**Lecturer:** Take a uniform mixture of two classical, nonrelativistic ideal gases with particle masses $m_1$ and $m_2$. Draw one particle of each species at random. I want the distribution of their relative velocity $\mathbf u=\mathbf v_1-\mathbf v_2$. There are two premises.

1. Each species is Maxwellian with zero mean velocity in one common frame. With $k$ the Boltzmann constant, the probability density of $\mathbf v_i$ is
$$f_i(\mathbf v_i)=G_{s_i}(\mathbf v_i),\qquad G_s(\mathbf v)=\frac{1}{(2\pi s)^{3/2}}\,e^{-v^2/2s},\qquad s_i=\frac{kT_i}{m_i}.$$
2. The two velocities are statistically independent, so their joint density is $f_1(\mathbf v_1)f_2(\mathbf v_2)$.

The parameter $s$ is the variance of each Cartesian component. Angle brackets denote averages over the randomly drawn pairs.

**Student:** Is the second premise a separate assumption? I would have thought equilibrium supplies it.

**Lecturer:** At a common temperature it does. The canonical weight is $e^{-E/kT}$, and for an ideal gas the velocities enter $E$ as a sum of kinetic energies. The exponential of a sum is a product, so the velocities are independent. With $T_1\neq T_2$ there is no single canonical weight for the pair, and I assume the product form.

## One common temperature

**Lecturer:** Set $T_1=T_2=T$ first. Define
$$M=m_1+m_2,\qquad \mu=\frac{m_1m_2}{M},\qquad \mathbf V=\frac{m_1\mathbf v_1+m_2\mathbf v_2}{M}.$$
Solving for the original velocities gives
$$\mathbf v_1=\mathbf V+\frac{m_2}{M}\mathbf u,\qquad \mathbf v_2=\mathbf V-\frac{m_1}{M}\mathbf u .$$

**Student:** Both $\mathbf V$ and $\mathbf u$ are built from the same two velocities. How could they possibly be independent?

**Lecturer:** Independence means that their joint density factorises, so let us compute that density. We need the Jacobian and the exponent. For one Cartesian component,
$$\det\begin{pmatrix} m_1/M & m_2/M\\ 1&-1\end{pmatrix}=-\frac{m_1+m_2}{M}=-1 .$$
The three components transform separately, so the full determinant is $(-1)^3$, with absolute value 1. Hence $d^3v_1\,d^3v_2=d^3V\,d^3u$.

Now insert the inverse relations into the kinetic energy:
$$m_1v_1^2+m_2v_2^2=(m_1+m_2)V^2+2\left(\frac{m_1m_2}{M}-\frac{m_2m_1}{M}\right)\mathbf V\cdot\mathbf u+\frac{m_1m_2^2+m_2m_1^2}{M^2}u^2 .$$
The cross term cancels. The last coefficient is $m_1m_2(m_1+m_2)/M^2=\mu$. Therefore
$$\tfrac12m_1v_1^2+\tfrac12m_2v_2^2=\tfrac12MV^2+\tfrac12\mu u^2 .$$

**Student:** That settles the exponent. What about the prefactors?

**Lecturer:** They contain $(m_1m_2)^{3/2}$, and $m_1m_2=M\mu$. So the joint density becomes
$$f_1f_2=\left(\frac{M}{2\pi kT}\right)^{3/2}e^{-MV^2/2kT}\;\left(\frac{\mu}{2\pi kT}\right)^{3/2}e^{-\mu u^2/2kT}.$$
This is a product of two normalised densities, one in $\mathbf V$ and one in $\mathbf u$. The two velocities are independent Maxwellians at temperature $T$, with masses $M$ and $\mu$.

## The mean relative speed

**Student:** Now the mean of $u=|\mathbf u|$. Can I subtract the mean velocities?

**Lecturer:** That gives $\langle\mathbf u\rangle=0$, which is the mean vector. The mean speed needs the magnitude. For any Maxwellian $G_s$, integrating over directions supplies a factor $4\pi u^2$, so
$$\langle u\rangle=\frac{4\pi}{(2\pi s)^{3/2}}\int_0^\infty u^3e^{-u^2/2s}\,du .$$
Substitute $y=u^2/2s$, so that $u\,du=s\,dy$ and $u^2=2sy$. The integral becomes
$$2s^2\int_0^\infty y\,e^{-y}\,dy=2s^2 .$$
Consequently
$$\langle u\rangle=\frac{8\pi s^2}{(2\pi s)^{3/2}}=\sqrt{\frac{8s}{\pi}} .$$
For the relative velocity at a common temperature, $s=kT/\mu$, and
$$\langle u\rangle=\sqrt{\frac{8kT}{\pi\mu}} .$$
For each species separately, $s=kT/m_i$ gives $\langle v_i\rangle=\sqrt{8kT/\pi m_i}$. Since $1/\mu=1/m_1+1/m_2$,
$$\langle u\rangle^2=\frac{8kT}{\pi}\left(\frac1{m_1}+\frac1{m_2}\right)=\langle v_1\rangle^2+\langle v_2\rangle^2 .$$

**Student:** I am suspicious of that last line. Independence gives me $\langle u^2\rangle=\langle v_1^2\rangle+\langle v_2^2\rangle$, because $\langle\mathbf v_1\cdot\mathbf v_2\rangle=0$. But a mean square is not the square of a mean.

**Lecturer:** Correct, and the step from one to the other uses the Maxwellian shape. The three components of $G_s$ each have variance $s$, so its mean square speed is $3s$. The squared mean speed is $8s/\pi$. Their ratio is
$$\frac{\langle u\rangle^2}{\langle u^2\rangle}=\frac{8}{3\pi},$$
which does not contain $s$. The velocities $\mathbf v_1$, $\mathbf v_2$ and $\mathbf u$ are all Maxwellian, so the same ratio multiplies all three mean squares. Your sum rule for mean squares then becomes the sum rule for squared means.

## Two different temperatures

**Student:** Suppose $T_1\neq T_2$. Can I keep $\mathbf V$ and $\mathbf u$ and put some average temperature in both factors?

**Lecturer:** Test that with a covariance. Take the $x$ components. The means vanish and $v_{1x}$ is independent of $v_{2x}$, so
$$\langle V_xu_x\rangle=\frac{m_1}{M}\langle v_{1x}^2\rangle-\frac{m_2}{M}\langle v_{2x}^2\rangle=\frac{m_1s_1-m_2s_2}{M}=\frac{k(T_1-T_2)}{M}.$$
Independent variables have zero covariance. With unequal temperatures this one is nonzero, so $\mathbf V$ and $\mathbf u$ are no longer independent.

**Student:** Then the relative velocity has lost its Maxwellian form too?

**Lecturer:** That does not follow. The factorisation in $\mathbf V$ and $\mathbf u$ is lost, but the distribution of $\mathbf u$ alone is a different question. To obtain it, fix $\mathbf u$, write $\mathbf v_1=\mathbf v_2+\mathbf u$, and integrate over $\mathbf v_2$:
$$g(\mathbf u)=\int f_1(\mathbf v_2+\mathbf u)\,f_2(\mathbf v_2)\,d^3v_2 .$$
The exponent is $-\tfrac12$ times a quadratic form. Complete its square:
$$\frac{|\mathbf v_2+\mathbf u|^2}{s_1}+\frac{v_2^2}{s_2}=\frac{s_1+s_2}{s_1s_2}\left|\mathbf v_2+\frac{s_2}{s_1+s_2}\mathbf u\right|^2+\frac{u^2}{s_1+s_2}.$$

**Student:** Let me check the coefficients. The $v_2^2$ terms give $1/s_1+1/s_2$ on both sides. The cross term on the right is
$$2\,\frac{s_1+s_2}{s_1s_2}\,\frac{s_2}{s_1+s_2}\,\mathbf v_2\cdot\mathbf u=\frac{2}{s_1}\mathbf v_2\cdot\mathbf u,$$
which matches the left. For $u^2$ the right side has
$$\frac{s_2}{s_1(s_1+s_2)}+\frac1{s_1+s_2}=\frac{s_2+s_1}{s_1(s_1+s_2)}=\frac1{s_1}.$$
It matches as well.

**Lecturer:** Now shift the integration variable to
$$\mathbf W=\mathbf v_2+\frac{s_2}{s_1+s_2}\mathbf u .$$
At fixed $\mathbf u$ this is a translation, so $d^3v_2=d^3W$. The Gaussian integral over $\mathbf W$ is
$$\int \exp\left(-\frac{s_1+s_2}{2s_1s_2}W^2\right)d^3W=\left(\frac{2\pi s_1s_2}{s_1+s_2}\right)^{3/2}.$$
Multiplying by the prefactors $(2\pi s_1)^{-3/2}(2\pi s_2)^{-3/2}$ leaves
$$g(\mathbf u)=\frac{1}{[2\pi(s_1+s_2)]^{3/2}}\,e^{-u^2/2(s_1+s_2)}=G_{s_1+s_2}(\mathbf u).$$
The relative velocity is Maxwellian, and the component variances add.

**Student:** So a variable independent of $\mathbf u$ still exists. It is $\mathbf W$ instead of $\mathbf V$.

**Lecturer:** Yes. The completed square separates the joint density into a factor in $\mathbf W$ and a factor in $\mathbf u$. Inserting $\mathbf u=\mathbf v_1-\mathbf v_2$ gives
$$\mathbf W=\frac{s_2\mathbf v_1+s_1\mathbf v_2}{s_1+s_2}.$$
At a common temperature $s_i\propto1/m_i$, and this weighted mean becomes $(m_1\mathbf v_1+m_2\mathbf v_2)/M=\mathbf V$. The first result is recovered.

## The effective temperature

**Student:** You have a variance, but a variance fixes only a ratio of temperature to mass. Who decides that the mass is $\mu$?

**Lecturer:** It is a convention, chosen so that $\tfrac12\mu u^2$ is the energy being measured. That is the part of the pair's kinetic energy left after $\tfrac12MV^2$ is removed, by the identity we derived. Define $T_{\rm eff}$ through $s_1+s_2=kT_{\rm eff}/\mu$. Then
$$T_{\rm eff}=\mu\left(\frac{T_1}{m_1}+\frac{T_2}{m_2}\right)=\frac{m_2T_1+m_1T_2}{m_1+m_2}.$$
Since $\langle u^2\rangle=3(s_1+s_2)$, the mean relative kinetic energy is $\tfrac12\mu\langle u^2\rangle=\tfrac32kT_{\rm eff}$.

**Student:** The weights look crossed. Shouldn't the temperature of species 1 carry the mass of species 1?

**Lecturer:** That combination belongs to the centre of mass. The vector $\mathbf V$ is the difference of $m_1\mathbf v_1/M$ and $-m_2\mathbf v_2/M$. These are independent Maxwellian vectors with component variances $m_1^2s_1/M^2$ and $m_2^2s_2/M^2$. The convolution we just did applies to them, so $\mathbf V$ is Maxwellian with component variance
$$\frac{m_1^2s_1+m_2^2s_2}{M^2}=\frac{kT_{\rm cm}}{M},\qquad T_{\rm cm}=\frac{m_1T_1+m_2T_2}{m_1+m_2}.$$
In $\mathbf u$ the velocities enter with equal weight, so the variances $kT_i/m_i$ add directly and the lighter species has the larger coefficient of temperature. Adding the two expressions gives $T_{\rm eff}+T_{\rm cm}=T_1+T_2$. This agrees with the energy identity: both ways of splitting the energy give a mean of $\tfrac32k(T_1+T_2)$.

The plot below shows both temperatures against the mass ratio for any fixed, unequal $T_1$ and $T_2$, on a scale where 0 stands for $T_2$ and 1 for $T_1$. When species 1 is much the lighter, $T_{\rm eff}$ lies close to $T_1$ and $T_{\rm cm}$ close to $T_2$; when it is much the heavier, the roles are exchanged. The curves cross at equal masses, where both temperatures are the plain average of $T_1$ and $T_2$.

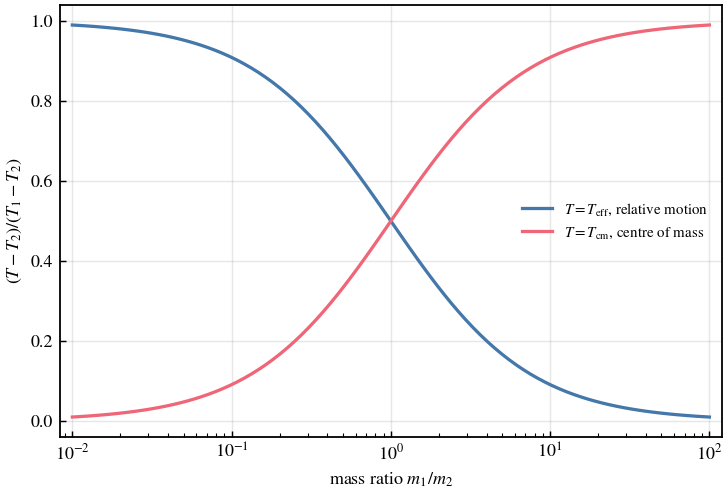

**Student:** And the mean relative speed?

**Lecturer:** Put $s=s_1+s_2$ into $\sqrt{8s/\pi}$:
$$\boxed{\langle u\rangle=\sqrt{\frac{8kT_{\rm eff}}{\pi\mu}}=\sqrt{\langle v_1\rangle^2+\langle v_2\rangle^2}}$$
The sum rule survives unequal temperatures, because $\langle v_i\rangle^2=8s_i/\pi$ for each species.

**Student:** One more objection. If I look at pairs that actually collide, fast pairs meet more often. Do they follow $g(\mathbf u)$?

**Lecturer:** Not in general. Suppose the particle positions are uncorrelated and the collision cross section is a constant $\sigma$. In a time $dt$ a pair with relative speed $u$ sweeps out a volume $\sigma u\,dt$, so colliding pairs have a density proportional to $u\,g(\mathbf u)$. With the substitution used before, their mean square relative speed is
$$\frac{\int_0^\infty u^5e^{-u^2/2s}du}{\int_0^\infty u^3e^{-u^2/2s}du}=\frac{8s^3}{2s^2}=4s .$$
With $s=kT_{\rm eff}/\mu$, their mean relative kinetic energy is $2kT_{\rm eff}$, compared with $\tfrac32kT_{\rm eff}$ for randomly drawn pairs. The boxed average refers to the latter.

## Electrons in nitrogen gas

**Student:** Let me try it on electrons at 1 eV in N₂ at 300 K. Does the first number mean that each electron has that kinetic energy?

**Lecturer:** Here it specifies the temperature: $kT_1$ equals 1 eV, so the mean electron kinetic energy is 1.50 eV. Label the electrons 1 and the molecules 2, and take a molecular mass of 28.01 amu. Both species satisfy our two premises. The molecular velocity is that of the molecule's centre of mass, so rotation and vibration do not enter.

**Student:** Then $T_1$ is 11604.5 K. The crossed weights give

- $T_{\rm eff}$ = 11604.3 K,
- $T_{\rm cm}$ = 300.2 K.

So the relative motion takes its temperature almost entirely from the electrons, and the centre-of-mass motion from the molecules.

**Lecturer:** Yes. The difference $T_1-T_{\rm eff}=m_1(T_1-T_2)/M$ is 0.221 K. Now the speeds.

**Student:** From $\sqrt{8kT_i/\pi m_i}$ I get

- $\langle v_1\rangle$ = 6.69 × 10⁵ m/s for the electrons,
- $\langle v_2\rangle$ = 476 m/s for the molecules.

The boxed formula gives $\langle u\rangle$ = 6.69 × 10⁵ m/s. How much of that is due to the molecules moving?

**Lecturer:** Divide the sum rule by $\langle v_1\rangle$:
$$\frac{\langle u\rangle}{\langle v_1\rangle}-1=\sqrt{1+\frac{\langle v_2\rangle^2}{\langle v_1\rangle^2}}-1 .$$
This fraction is 2.5 × 10⁻⁷. Thermal motion of the molecules raises the mean relative speed by that fraction above the value for stationary molecules.

**Student:** And if I had put $T_{\rm cm}$ in place of $T_{\rm eff}$?

**Lecturer:** Your speed would have been too small by a factor $\sqrt{T_{\rm eff}/T_{\rm cm}}$, which is 6.22. For this pair of gases, the crossed weights decide the answer: the mean relative speed is 6.69 × 10⁵ m/s.